# Uncertainty relation with quantum memory

## Statement

Let $A$ be a quantum system of finite dimension $d$. Let $X=\{|x\rangle\}$ and $Z=\{|z\rangle\}$ be two orthonormal bases of its Hilbert space, each defining a projective measurement. Their overlap is

$$c=\max_{x,z}\,|\langle x|z\rangle|^2 . \tag{1}$$

Let $B$, called the memory, and $E$ be two further systems of finite dimension. Logarithms are to base 2, so that entropies are in bits.

**Bipartite form.** For every state $\rho_{AB}$,

$$H(X|B)+H(Z|B)\;\ge\;\log\frac1c+H(A|B). \tag{2}$$

**Tripartite form.** For every state $\rho_{ABE}$, pure or mixed,

$$H(X|B)+H(Z|E)\;\ge\;\log\frac1c . \tag{3}$$

**Equivalence.** The validity of either form for all states implies that of the other.

Here $H(A|B)$ is the conditional von Neumann entropy of the state before any measurement. The quantity $H(X|B)$ is the conditional entropy of the outcome of $X$ given the quantum system $B$, and $H(Z|B)$ and $H(Z|E)$ are defined in the same way. The two measurements are alternatives: each entropy refers to one measurement applied to the same initial state.

For each $x$ the $d$ numbers $|\langle x|z\rangle|^2$ add up to 1, so $1/d\le c\le1$ and $0\le\log(1/c)\le\log d$. If $c=1/d$, all these numbers equal $1/d$, and the bases are called mutually unbiased.

## Definitions and premises

### States and entropies

A state is a positive semidefinite operator of unit trace on a finite-dimensional Hilbert space. The state of a subsystem is the partial trace, as in $\rho_B=\operatorname{tr}_A\rho_{AB}$. For Hermitian operators, $\sigma\le\tau$ means that $\tau-\sigma$ is positive semidefinite. The support of a positive semidefinite operator is the span of its eigenvectors with nonzero eigenvalue. Logarithms of such operators are taken on the support, and $0\log0=0$.

The von Neumann entropy and the conditional entropy are

$$S(\rho)=-\operatorname{tr}\rho\log\rho,\qquad H(A|B)=S(\rho_{AB})-S(\rho_B). \tag{4}$$

The relative entropy of a state $\rho$ with respect to a positive semidefinite operator $\sigma$ is

$$D(\rho\|\sigma)=\operatorname{tr}\rho\log\rho-\operatorname{tr}\rho\log\sigma \tag{5}$$

if the support of $\rho$ lies in that of $\sigma$, and $+\infty$ otherwise. The second argument need not have unit trace. The condition on the supports is equivalent to $\operatorname{tr}\rho Q=0$, where $Q$ projects onto the kernel of $\sigma$.

### Measurements

A channel is a linear, completely positive, trace-preserving map. The measurement of $Z$ acts on $A$ and is described by

$$\mathcal P_Z(M)=\sum_z\big(|z\rangle\langle z|\otimes\mathbb 1_B\big)\,M\,\big(|z\rangle\langle z|\otimes\mathbb 1_B\big). \tag{6}$$

This map is a channel, because its Kraus operators are orthogonal projectors that add up to the identity. The register that holds the outcome is identified with the Hilbert space of $A$, the outcome $z$ being stored as $|z\rangle$. The joint state of outcome and memory is then

$$\rho_{ZB}=\mathcal P_Z(\rho_{AB})=\sum_z|z\rangle\langle z|\otimes\omega_z,\qquad \omega_z=\langle z|\rho_{AB}|z\rangle . \tag{7}$$

Each $\omega_z$ is a positive semidefinite operator on $B$. Its trace $p_z$ is the probability of the outcome $z$, and for $p_z>0$ the state of the memory given that outcome is $\rho_B^z=\omega_z/p_z$. Completeness of the basis gives

$$\sum_z\omega_z=\rho_B , \tag{8}$$

so the measurement leaves the reduced state of the memory unchanged. The conditional entropy of the outcome is defined as

$$H(Z|B)=S(\rho_{ZB})-S(\rho_B). \tag{9}$$

The channel $\mathcal P_X$, the state $\rho_{XB}$ and the entropy $H(X|B)$ are defined by replacing the basis $Z$ with $X$. The entropy $H(Z|E)$ is defined by replacing $B$ with $E$.

### Theorems taken as premises

**Data processing** (the Lindblad–Uhlmann theorem on the monotonicity of relative entropy). For every channel $\Lambda$ between finite-dimensional systems, every state $\rho$ and every positive semidefinite $\sigma$,

$$D\big(\Lambda(\rho)\,\|\,\Lambda(\sigma)\big)\le D(\rho\|\sigma). \tag{10}$$

The trace is itself a channel, and it maps every state to the number 1. Since $D(1\|1)=0$, it follows from (10) that $D(\rho\|\sigma)\ge0$ when both arguments are states.

**Schmidt decomposition and purification.** The two reduced states of a pure bipartite state have the same nonzero eigenvalues, and hence the same entropy. Every state of a finite-dimensional system is the reduced state of a pure state of that system together with a finite-dimensional partner.

The range of validity of (2) and (3) is fixed by these premises: finite dimensions, and measurements on $A$ in orthonormal bases.

## Six lemmas

### Lemma 1: conditional entropy as a relative entropy

*For every state $\rho_{AB}$ and every number $k>0$,*

$$D(\rho_{AB}\,\|\,k\,\mathbb 1_A\otimes\rho_B)=-H(A|B)-\log k . \tag{11}$$

**Proof.** Let $Q_B$ project onto the kernel of $\rho_B$. Then $\operatorname{tr}\rho_{AB}(\mathbb 1_A\otimes Q_B)=\operatorname{tr}\rho_BQ_B=0$, so the condition on the supports holds. On the support of the second argument its logarithm is $\log k+\mathbb 1_A\otimes\log\rho_B$. The expectation value of this operator in $\rho_{AB}$ is $\log k-S(\rho_B)$. Definition (5) therefore gives $-S(\rho_{AB})+S(\rho_B)-\log k$, which is (11). ∎

### Lemma 2: enlarging the second argument

*If $\rho$ is a state and $0\le\sigma\le\tau$, then*

$$D(\rho\|\sigma)\ge D(\rho\|\tau). \tag{12}$$

**Proof.** Adjoin a two-level system with basis $|0\rangle,|1\rangle$ and define

$$\rho'=\rho\otimes|0\rangle\langle0|,\qquad \sigma'=\sigma\otimes|0\rangle\langle0|+(\tau-\sigma)\otimes|1\rangle\langle1| .$$

The operator $\sigma'$ is positive semidefinite because both of its blocks are. Its logarithm is taken block by block, and $\rho'$ lies entirely in the block labelled 0. Hence $D(\rho'\|\sigma')=D(\rho\|\sigma)$. The partial trace over the added system is a channel that maps $\rho'$ to $\rho$ and $\sigma'$ to $\sigma+(\tau-\sigma)=\tau$. Inequality (10) for this channel is (12). ∎

### Lemma 3: processing the memory

*If a channel $\Lambda$ takes $B$ to a system $B'$ and $A$ is left untouched, then*

$$H(A|B')\ge H(A|B). \tag{13}$$

*The same holds with the outcome $X$ or $Z$ in place of $A$.*

**Proof.** The channel $\mathrm{id}_A\otimes\Lambda$ maps $\rho_{AB}$ to $\rho_{AB'}$ and maps $\mathbb 1_A\otimes\rho_B$ to $\mathbb 1_A\otimes\rho_{B'}$. By (10) and by (11) with $k=1$, we have $-H(A|B')\le-H(A|B)$. A channel on $B$ commutes with $\mathcal P_X$ and $\mathcal P_Z$, which act on $A$. The same argument therefore applies to the states $\rho_{XB}$ and $\rho_{ZB}$. ∎

### Lemma 4: entropy of outcome and memory

*With the Shannon entropy $H(Z)=-\sum_zp_z\log p_z$,*

$$H(Z|B)=H(Z)+\sum_zp_z\,S(\rho_B^z)-S(\rho_B). \tag{14}$$

**Proof.** The state (7) is block diagonal. If $\rho_B^z$ has the eigenvalues $\lambda_{zj}$, those of $\rho_{ZB}$ are $p_z\lambda_{zj}$. Using $\sum_j\lambda_{zj}=1$ we find

$$S(\rho_{ZB})=-\sum_{z,j}p_z\lambda_{zj}\,(\log p_z+\log\lambda_{zj})=H(Z)+\sum_zp_z\,S(\rho_B^z).$$

Subtracting $S(\rho_B)$ gives (14). ∎

### Lemma 5: entropy produced by a measurement

*For every state $\rho_{AB}$,*

$$D(\rho_{AB}\|\rho_{ZB})=H(Z|B)-H(A|B). \tag{15}$$

**Proof.** Cyclicity of the trace applied to (6) gives $\operatorname{tr}[M\,\mathcal P_Z(N)]=\operatorname{tr}[\mathcal P_Z(M)\,N]$ for all operators $M$ and $N$. An operator $N$ that is block diagonal in $z$ satisfies $\mathcal P_Z(N)=N$. For such an operator,

$$\operatorname{tr}\rho_{AB}N=\operatorname{tr}\rho_{AB}\mathcal P_Z(N)=\operatorname{tr}\rho_{ZB}N .$$

Every function of $\rho_{ZB}$ is block diagonal in $z$. Taking for $N$ the projector onto the kernel of $\rho_{ZB}$ makes the right side zero, which establishes the condition on the supports. Taking $N=\log\rho_{ZB}$ gives $\operatorname{tr}\rho_{AB}\log\rho_{ZB}=-S(\rho_{ZB})$. Thus

$$D(\rho_{AB}\|\rho_{ZB})=S(\rho_{ZB})-S(\rho_{AB}).$$

Adding and subtracting $S(\rho_B)$ gives (15). ∎

### Lemma 6: the purifying system

*If the state of $ABE$ is pure, then*

$$H(Z|E)=H(Z|B)-H(A|B). \tag{16}$$

**Proof.** Expand the state vector in the basis $Z$ of $A$:

$$|\psi\rangle_{ABE}=\sum_z\sqrt{p_z}\;|z\rangle_A\otimes|\varphi_z\rangle_{BE},$$

with unit vectors $|\varphi_z\rangle$. Given the outcome $z$, the states $\rho_B^z$ and $\rho_E^z$ are the two reduced states of the pure state $|\varphi_z\rangle$. By the Schmidt decomposition they have equal entropies. The probabilities $p_z$ are the same whether $B$ or $E$ is kept, so the formula in the proof of Lemma 4 gives $S(\rho_{ZE})=S(\rho_{ZB})$.

The Schmidt decomposition of $|\psi\rangle$ between $AB$ and $E$ gives $S(\rho_E)=S(\rho_{AB})$. Therefore

$$H(Z|E)=S(\rho_{ZE})-S(\rho_E)=S(\rho_{ZB})-S(\rho_{AB}),$$

and by (4) and (9) this is the right side of (16). ∎

## Proof of the bipartite form

**Step 1: apply the second measurement to both arguments.** Start from the relative entropy in (15) and apply the channel $\mathcal P_X$. It takes the first argument to $\rho_{XB}$ and the second to the state $\sigma=\mathcal P_X(\rho_{ZB})$. Data processing gives

$$H(Z|B)-H(A|B)=D(\rho_{AB}\|\rho_{ZB})\ge D(\rho_{XB}\|\sigma). \tag{17}$$

**Step 2: compute the second argument.** The measurement of $X$ takes the projector $|z\rangle\langle z|$ to $\sum_x|\langle x|z\rangle|^2\,|x\rangle\langle x|$. Inserting this in (7) gives

$$\sigma=\sum_x|x\rangle\langle x|\otimes\sum_z|\langle x|z\rangle|^2\,\omega_z . \tag{18}$$

**Step 3: bound it by the overlap.** By (8) and the completeness of the basis $X$, the operator $\mathbb 1_A\otimes\rho_B$ equals $\sum_{x,z}|x\rangle\langle x|\otimes\omega_z$. Hence

$$c\,\mathbb 1_A\otimes\rho_B-\sigma=\sum_{x,z}\big(c-|\langle x|z\rangle|^2\big)\,|x\rangle\langle x|\otimes\omega_z\;\ge\;0. \tag{19}$$

The inequality holds because each coefficient is non-negative by (1) and multiplies a positive semidefinite operator.

**Step 4: return to entropies.** Lemma 2 and (19) allow $\sigma$ to be replaced with $c\,\mathbb 1_A\otimes\rho_B$. The state $\rho_{XB}$ has the reduced state $\rho_B$, so Lemma 1 applies to it with $k=c$:

$$D(\rho_{XB}\|\sigma)\ge D(\rho_{XB}\,\|\,c\,\mathbb 1_A\otimes\rho_B)=-H(X|B)+\log\frac1c . \tag{20}$$

**Step 5: combine.** Inequalities (17) and (20) together give

$$H(Z|B)-H(A|B)\ge-H(X|B)+\log\frac1c .$$

Adding $H(X|B)+H(A|B)$ to both sides gives (2). ∎

## Proof of the tripartite form and of the equivalence

**From (2) to (3).** Given any state $\rho_{ABE}$, choose a purification on $ABEE'$. Lemma 6, with the pair $EE'$ as the third system, gives

$$H(Z|EE')=H(Z|B)-H(A|B).$$

Inequality (2) for the reduced state $\rho_{AB}$ then reads $H(X|B)+H(Z|EE')\ge\log(1/c)$. Discarding $E'$ is a channel from $EE'$ to $E$, so Lemma 3 gives $H(Z|E)\ge H(Z|EE')$. These two inequalities imply (3).

**From (3) to (2).** Given any state $\rho_{AB}$, choose $E$ to purify it, and apply (3) to the resulting pure state. Replacing $H(Z|E)$ by means of (16) gives (2). ∎

## Consequences

### No memory

If $B$ has dimension 1, then $H(X|B)=H(X)$, $H(Z|B)=H(Z)$ and $H(A|B)=S(\rho_A)$. Inequality (2) becomes

$$H(X)+H(Z)\ge\log\frac1c+S(\rho_A). \tag{21}$$

Since $S(\rho_A)\ge0$, this contains the Maassen–Uffink relation $H(X)+H(Z)\ge\log(1/c)$.

### A test for entanglement

A state is separable if it has the form $\rho_{AB}=\sum_jq_j\,\alpha_j\otimes\beta_j$, with probabilities $q_j$ and states $\alpha_j$ of $A$ and $\beta_j$ of $B$. Otherwise it is entangled. Every state obeys $\alpha_j\le\mathbb 1_A$, so a separable state obeys $\rho_{AB}\le\mathbb 1_A\otimes\rho_B$. Lemmas 1 and 2 then give

$$-H(A|B)=D(\rho_{AB}\|\mathbb 1_A\otimes\rho_B)\le D(\rho_{AB}\|\rho_{AB})=0 .$$

For a separable state the right side of (2) is therefore at least $\log(1/c)$. It follows that

$$H(X|B)+H(Z|B)<\log\frac1c\quad\Longrightarrow\quad\rho_{AB}\text{ is entangled}. \tag{22}$$

A measurement of the memory is a channel, so by Lemma 3 conditioning on its outcome in place of $B$ cannot lower either entropy. The implication (22) thus also holds for the conditional Shannon entropies of the joint outcomes of measurements on $A$ and $B$.

### Two cases of equality

Define the gap of the bipartite form as

$$\Delta=H(X|B)+H(Z|B)-\log\frac1c-H(A|B)\ge0 . \tag{23}$$

By (16), $\Delta$ is also the difference between the two sides of (3) when $E$ purifies $\rho_{AB}$. For mutually unbiased bases it vanishes in each of the following cases.

1. **The state is maximally entangled**, $|\Phi\rangle=d^{-1/2}\sum_j|j\rangle_A|j\rangle_B$. For any unit vector $|x\rangle$ of $A$, the vector $\langle x|\Phi\rangle$ of $B$ has squared norm $1/d$. In any basis the outcomes are therefore equally likely and the conditional states of the memory are pure. With $S(\rho_B)=\log d$, equation (14) gives $H(X|B)=H(Z|B)=0$. Since $H(A|B)=-\log d$ and $c=1/d$, both sides of (2) are zero.

2. **The state is unchanged by the measurement of $Z$**, so that $\rho_{AB}=\rho_{ZB}$ and $H(Z|B)=H(A|B)$. Then $\rho_{XB}=\sigma$, and (18) with all squared overlaps equal to $1/d$ gives $\rho_{XB}=(\mathbb 1_A/d)\otimes\rho_B$. Hence $H(X|B)=\log d$, and both sides of (2) equal $\log d+H(A|B)$.

## Illustration: a Bell pair of transmons with a damped memory

### Model

Two transmons $A$ and $B$ are each modelled as a two-level system with ground state $|0\rangle$ and excited state $|1\rangle$. States are written in the frame rotating at the two transition frequencies. At time zero the pair is in the Bell state $(|00\rangle+|11\rangle)/\sqrt2$. The model takes $A$ to be undamped and the measurements to be ideal.

During a storage time $t$ the memory undergoes amplitude damping into an environment $E$ that starts in its ground state $|0\rangle_E$:

$$|0\rangle_B|0\rangle_E\to|0\rangle_B|0\rangle_E,\qquad |1\rangle_B|0\rangle_E\to\sqrt\eta\,|1\rangle_B|0\rangle_E+\sqrt\gamma\,|0\rangle_B|1\rangle_E .$$

The survival probability is $\eta=e^{-t/T_1}$, where $T_1$ is the relaxation time, and the decay probability is $\gamma=1-\eta$. Tracing out $E$ gives the channel on $B$ with Kraus operators

$$K_0=|0\rangle\langle0|+\sqrt\eta\,|1\rangle\langle1|,\qquad K_1=\sqrt\gamma\,|0\rangle\langle1| .$$

After storage the three systems, in the order $A,B,E$, are in the pure state

$$|\psi\rangle=\frac1{\sqrt2}\big(|000\rangle+\sqrt\eta\,|110\rangle+\sqrt\gamma\,|101\rangle\big). \tag{24}$$

In the basis $|00\rangle,|01\rangle,|10\rangle,|11\rangle$ the state of the pair is

$$\rho_{AB}=\frac12\begin{pmatrix}1&0&0&\sqrt\eta\\0&0&0&0\\0&0&\gamma&0\\\sqrt\eta&0&0&\eta\end{pmatrix}. \tag{25}$$

On $A$ we take $Z=\{|0\rangle,|1\rangle\}$ and $X=\{|+\rangle,|-\rangle\}$, with $|\pm\rangle=(|0\rangle\pm|1\rangle)/\sqrt2$. All four squared overlaps are $1/2$, so $\log(1/c)=1$. The entropies below are expressed through the binary entropy

$$h(p)=-p\log p-(1-p)\log(1-p),$$

which satisfies $h(p)=h(1-p)$ and increases from 0 to 1 as $p$ goes from 0 to $1/2$.

### The four entropies

**Before measurement.** The matrix (25) is the sum of the outer products of the orthogonal vectors $(|00\rangle+\sqrt\eta\,|11\rangle)/\sqrt2$ and $\sqrt{\gamma/2}\,|10\rangle$, each with itself. Its eigenvalues are their squared norms, $1-\gamma/2$ and $\gamma/2$, and two zeros. The memory has the state $\rho_B=\operatorname{diag}(1-\eta/2,\ \eta/2)$. Thus

$$H(A|B)=h(\gamma/2)-h(\eta/2), \tag{26}$$

which is negative for $\gamma<1/2$ and positive for $\gamma>1/2$.

**Measurement of $Z$.** Each outcome has probability $1/2$. Outcome 0 leaves the memory in the pure state $|0\rangle$, and outcome 1 leaves it in $\operatorname{diag}(\gamma,\eta)$. Equation (14) gives

$$H(Z|B)=1+\tfrac12h(\gamma)-h(\eta/2). \tag{27}$$

**Measurement of $X$.** Each outcome again has probability $1/2$, and the conditional states are

$$\rho_B^\pm=2\langle\pm|\rho_{AB}|\pm\rangle=\frac12\begin{pmatrix}1+\gamma&\pm\sqrt\eta\\\pm\sqrt\eta&\eta\end{pmatrix}.$$

Both have trace 1 and determinant $\gamma\eta/4$, so their eigenvalues are $(1+r)/2$ and $(1-r)/2$ with $r=\sqrt{1-\gamma\eta}$. Equation (14) gives

$$H(X|B)=1+h\Big(\frac{1+r}2\Big)-h(\eta/2). \tag{28}$$

**The environment.** Exchanging $B$ and $E$ in (24) is the same as exchanging $\gamma$ and $\eta$. Making this exchange in (27) and using $h(\eta)=h(\gamma)$ gives

$$H(Z|E)=1+\tfrac12h(\gamma)-h(\gamma/2). \tag{29}$$

This is the difference of (27) and (26), as Lemma 6 requires.

### Gap and entanglement threshold

Inserting (26), (27) and (28) in (23) gives

$$\Delta=1+\tfrac12h(\gamma)+h\Big(\frac{1+r}2\Big)-h(\gamma/2)-h(\eta/2). \tag{30}$$

The gap is symmetric under the exchange of $\gamma$ and $\eta$. It vanishes at $\gamma=0$, where the pair is maximally entangled. It also vanishes at $\gamma=1$, where $\rho_{AB}=(\mathbb 1_A/2)\otimes|0\rangle\langle0|$ is unchanged by the measurement of $Z$.

Write $U=H(X|B)+H(Z|B)$. The damping channel multiplies the excited population of $B$ by $\eta$ and its off-diagonal elements by $\sqrt\eta$. Two successive dampings are therefore one damping with the product of the survival probabilities, so a later state arises from an earlier one through a channel on $B$. By Lemma 3, $U$ does not decrease with $\gamma$.

By (27) and (28), $U$ is continuous, runs from 0 at $\gamma=0$ to 2 at $\gamma=1$, and is analytic in between. It cannot be constant on an interval, so the equation $U=1$ has a single root $\gamma_*$. The test (22) detects entanglement for storage times below

$$t_*=-T_1\ln(1-\gamma_*). \tag{31}$$

Transposing the factor $B$ of a separable state gives another state, since each $\beta_j$ is replaced by its transpose. The same operation on (25) produces, in the subspace spanned by $|01\rangle$ and $|10\rangle$, a block with determinant $-\eta/4$ and hence a negative eigenvalue. The pair is therefore entangled at every finite storage time, and the condition in (22) is sufficient for entanglement but not necessary.

### Numbers

Take an assumed relaxation time $T_1$ = 100 μs; the results below are those of the model with this parameter. After a storage time of 30 μs the decay probability is $\gamma$ = 0.259, and $r$ = 0.899. Equations (26) to (28) give, in bits, $H(A|B)$ = -0.395, $H(Z|B)$ = 0.462 and $H(X|B)$ = 0.338.

The left side of (2) is then 0.800 bits and the right side is 0.605 bits, with a gap of 0.194 bits. The left side lies below the 1 bit that bounds it for every separable state, so it certifies that the pair is entangled.

For the same state, (3) requires $H(Z|E)$ to be at least $1-H(X|B)$, which is 0.662 bits. Equation (29) gives 0.856 bits, which exceeds this bound by the same gap.

The table lists the same quantities at four storage times, with all entropies in bits.

| $t$ (μs) | $\gamma$ | $H(X\vert B)$ | $H(Z\vert B)$ | $U$ | $1+H(A\vert B)$ | $H(Z\vert E)$ | $\Delta$ |
|---|---|---|---|---|---|---|---|
| 10 | 0.095 | 0.159 | 0.233 | 0.392 | 0.283 | 0.951 | 0.110 |
| 30 | 0.259 | 0.338 | 0.462 | 0.800 | 0.605 | 0.856 | 0.194 |
| 60 | 0.451 | 0.504 | 0.649 | 1.153 | 0.923 | 0.726 | 0.231 |
| 120 | 0.699 | 0.699 | 0.830 | 1.529 | 1.322 | 0.508 | 0.207 |

Solving $U=1$ gives $\gamma_*$ = 0.363, and (31) gives $t_*$ = 45.0 μs. The conditional entropy $H(A|B)$ changes sign later, at $t=T_1\ln2$, which is 69.3 μs. In the first two rows $U$ is below 1 bit, and (22) detects the entanglement. In the third row $U$ exceeds 1 bit although the bound $1+H(A|B)$ is still below it. In the fourth row $H(A|B)$ is positive, and (2) itself forces the sum of the two uncertainties above 1 bit.

The sum $U$ rises from 0 towards 2 bits and stays above its bound $1+H(A|B)$, as the figure shows against the storage time for $T_1$ = 100 μs. It crosses 1 bit at $t_*$ = 45.0 μs, where the test (22) stops detecting the entanglement, while the bound reaches 1 bit only at 69.3 μs. The gap $\Delta$ between the two curves is largest at this later time and shrinks towards the two cases of equality, the Bell state at $t=0$ and the fully decayed memory at long times.

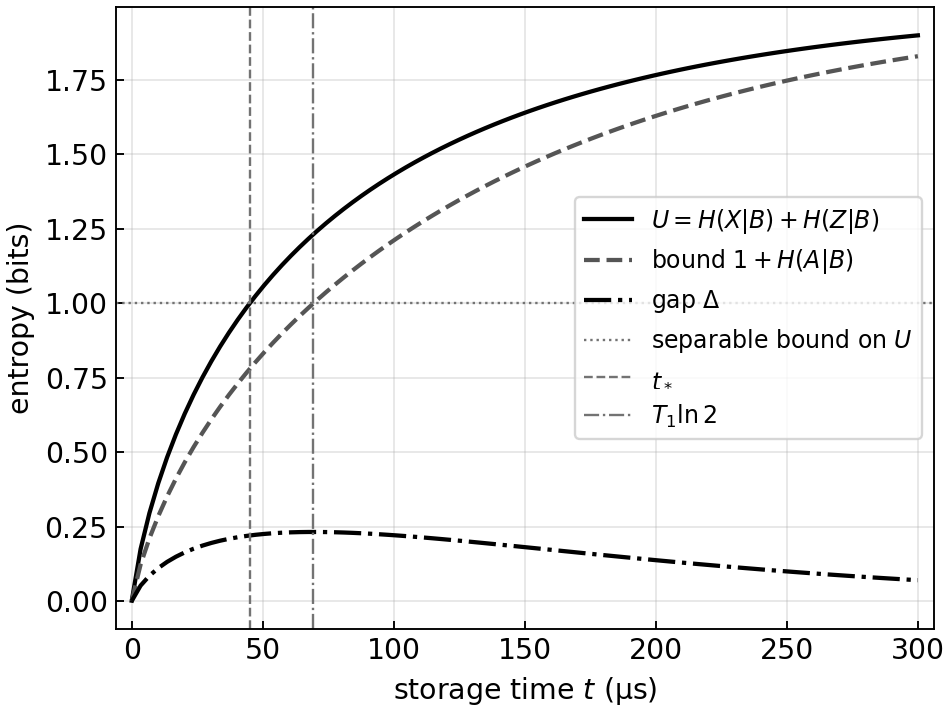

